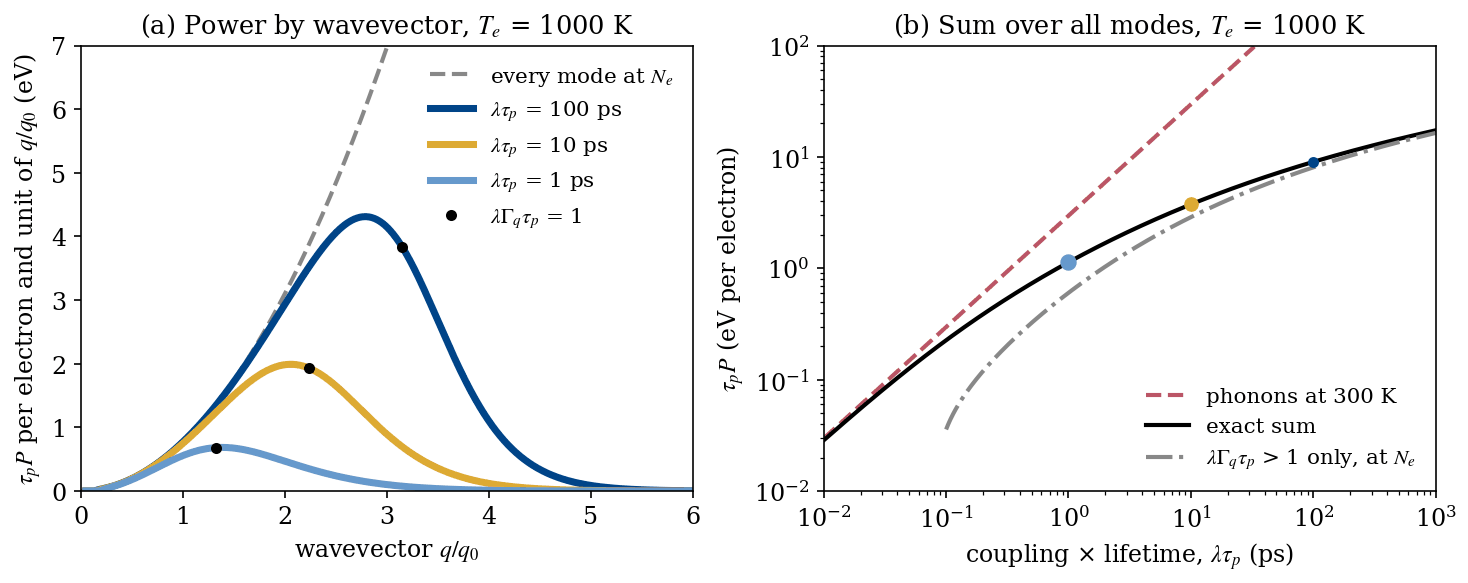

**Prediction: warm the lattice from 300 to 600 K, keeping the electrons at 1000 K and the phonon lifetime $\tau_p$ fixed.**

In this model of a GaN-like semiconductor, driftless thermal electrons lose power $P$ to optical phonons. In (a), follow the black dots on the yellow and light-blue curves straight up: the dashed curve stands twice as high. There the electrons' net damping of the phonon mode, $\lambda\Gamma_q$ ($\lambda$ scales the squared coupling), equals its decay rate $1/\tau_p$.

Neither rate changes, so every dot should keep its wavevector. Only the heights shrink, in proportion to $N_e-N_L$, the difference between the phonon occupations at electron and lattice temperature:

$$\frac{0.524-0.203}{0.524-0.029}\approx0.65.$$

In (b), all curves should therefore slide down by the same 0.19 decade, with their shapes intact.

Equal drops do not cost equal coupling to repair. At the far left, where power is nearly proportional to $\lambda$, about 1.5 times the coupling restores the loss. From the yellow marker, follow the present black curve up by 0.19 decade: you arrive near 30 ps, so the repair takes about three times the coupling. Repeat the step from the dark-blue marker to predict the price there; couplings this large test the equations, not a real material.